Mean-field Tc of an anharmonic-oscillator lattice

**Setup.** Each site of a model ferroelectric carries one classical displacement x with energy V = Ax²/2 + bx⁴/4, where b > 0. Pairs add −½ Σ J_ij x_i x_j, and J0 = Σ_j J_ij > 0. Mean field replaces the neighbours by a force J0⟨x⟩. Tc is the temperature at which an infinitesimal uniform ⟨x⟩ sustains itself.

Predict: what condition fixes Tc?

Linear response gives ⟨x⟩ = J0⟨x⟩⟨x²⟩₀/kT, where ₀ denotes the average in V alone. Hence

kTc = J0⟨x²⟩₀(Tc).

**Dimensions.** A and J0 are energy/length², and b is energy/length⁴. So J0²/b is an energy, and

kTc = (J0²/b) t(a), with a = A/J0.

At fixed A and J0, Tc ∝ 1/b for small and large b alike: b has no crossover.

Put u = x√(J0/kTc). The weight becomes exp(−au²/2 − tu⁴/4), and the condition becomes ⟨u²⟩ = 1.

Predict: for which a does a solution exist?

At fixed a, d⟨u²⟩/dt = −¼Cov(u²,u⁴) < 0. As t grows from 0 to ∞, ⟨u²⟩ falls to 0 from 1/a (a > 0) or from ∞ (a ≤ 0). There is one root if a < 1 and none otherwise.

Integration by parts gives a⟨u²⟩ + t⟨u⁴⟩ = 1, so at Tc

t⟨u⁴⟩ = 1 − a. (1)

**Displacive limit, δ = 1 − a → 0⁺.** Predict ⟨u⁴⟩ for a nearly Gaussian u.

To first order in t, ⟨u²⟩ = 1/a − 3t/a³ and ⟨u⁴⟩ = 3/a² − 24t/a⁴. Setting ⟨u²⟩ = 1 gives a = 1 − 3t, hence ⟨u⁴⟩ = 3 − 6t. Equation (1) yields t = δ/3 + 2δ²/9 + O(δ³), or

kTc ≈ J0(J0 − A)/(3b) + 2(J0 − A)²/(9b).

**Deep wells, α = −a → ∞.** Predict ⟨u⁴⟩ when u sits near ±1.

In w = u² the weight is w^(−1/2) exp[−(t/4)(w − α/t)²]. For large t and ⟨w⟩ = 1 its variance is 2/t + O(1/t²). Then (1) reads t + 2 + O(1/t) = 1 + α, so t = α − 1 + O(1/α). This is consistent with large t, and the root is unique:

kTc ≈ J0|A|/b − J0²/b.

**Flat well, |a| → 0.** At a = 0, ⟨u²⟩ = 2Γ(3/4)/[Γ(1/4)√t], so

t₀ = 4[Γ(3/4)/Γ(1/4)]² = 0.457.

Predict the sign of the slope.

Holding ⟨u²⟩ = 1 gives dt/da = −2Var(u²)/Cov(u²,u⁴). Here ⟨u⁴⟩ = 1/t₀ and ⟨u⁶⟩ = 3/t₀, so the slope is −(1 − t₀):

kTc ≈ t₀J0²/b − (1 − t₀)AJ0/b.

**Crossovers.** The leading lines t = −a and t = (1 − a)/3 meet at a = −1/2.

The numerical root of ⟨u²⟩ = 1 has no kink where the two leading lines cross, and it lies above both there. It touches the flat-well line at a = 0 and joins the displacive line as a → 1, while for deep wells it runs below t = −a. Plotted is t = bkTc/J0² against a = A/J0; in these units no other parameter remains to be fixed.

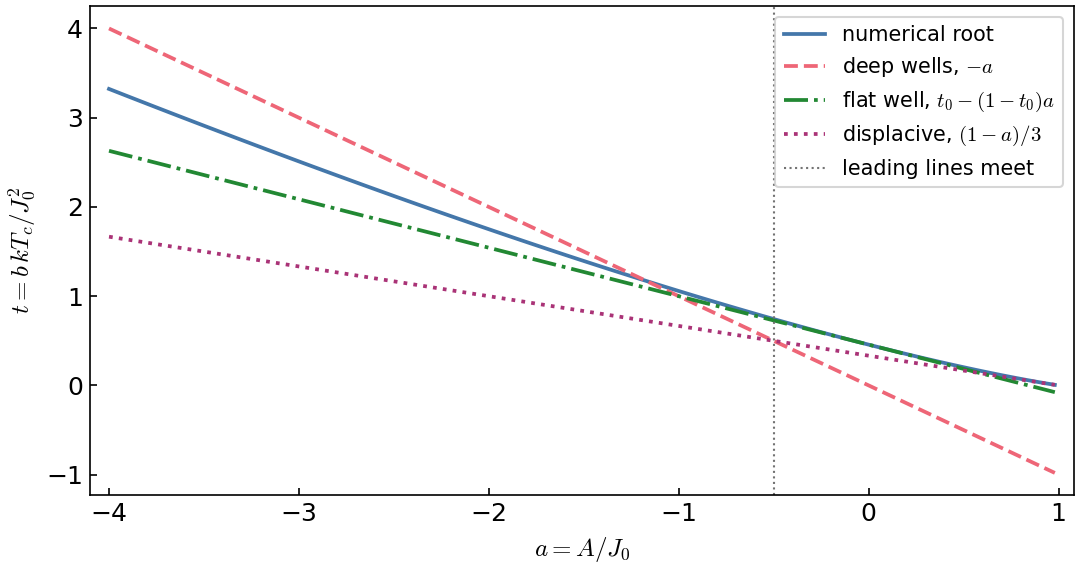

- A < 0: Tc goes from ∝ J0 (J0 ≪ |A|) to ∝ J0² (J0 ≫ |A|); the lines meet at J0 = 2|A|.
- A > 0: Tc starts from zero at J0 = A and approaches ∝ J0² for J0 ≫ A.
- Around A = 0, the linear term matches the constant in size at |a| = 0.841.

**Numbers for a near-displacive model.** Assume J0 = 5 eV/Å², A = 4.5 eV/Å² and b = 15 eV/Å⁴, so a = 0.900. Predict whether the correction raises Tc.

| Evaluation | Tc (K) |
|---|---|
| Leading displacive term | 645 |
| With correction | 688 |
| Numerical root of ⟨u²⟩ = 1 | 682 |

It does. At the numerical Tc, √⟨x²⟩₀ = √(kTc/J0) = 0.108 Å. If the model's cell length is set to the compiled c = 4.152 Å of tetragonal PbTiO₃ at 300 K (Wikipedia), this is 2.61 % of the cell. Both the temperatures and this ratio belong to the model.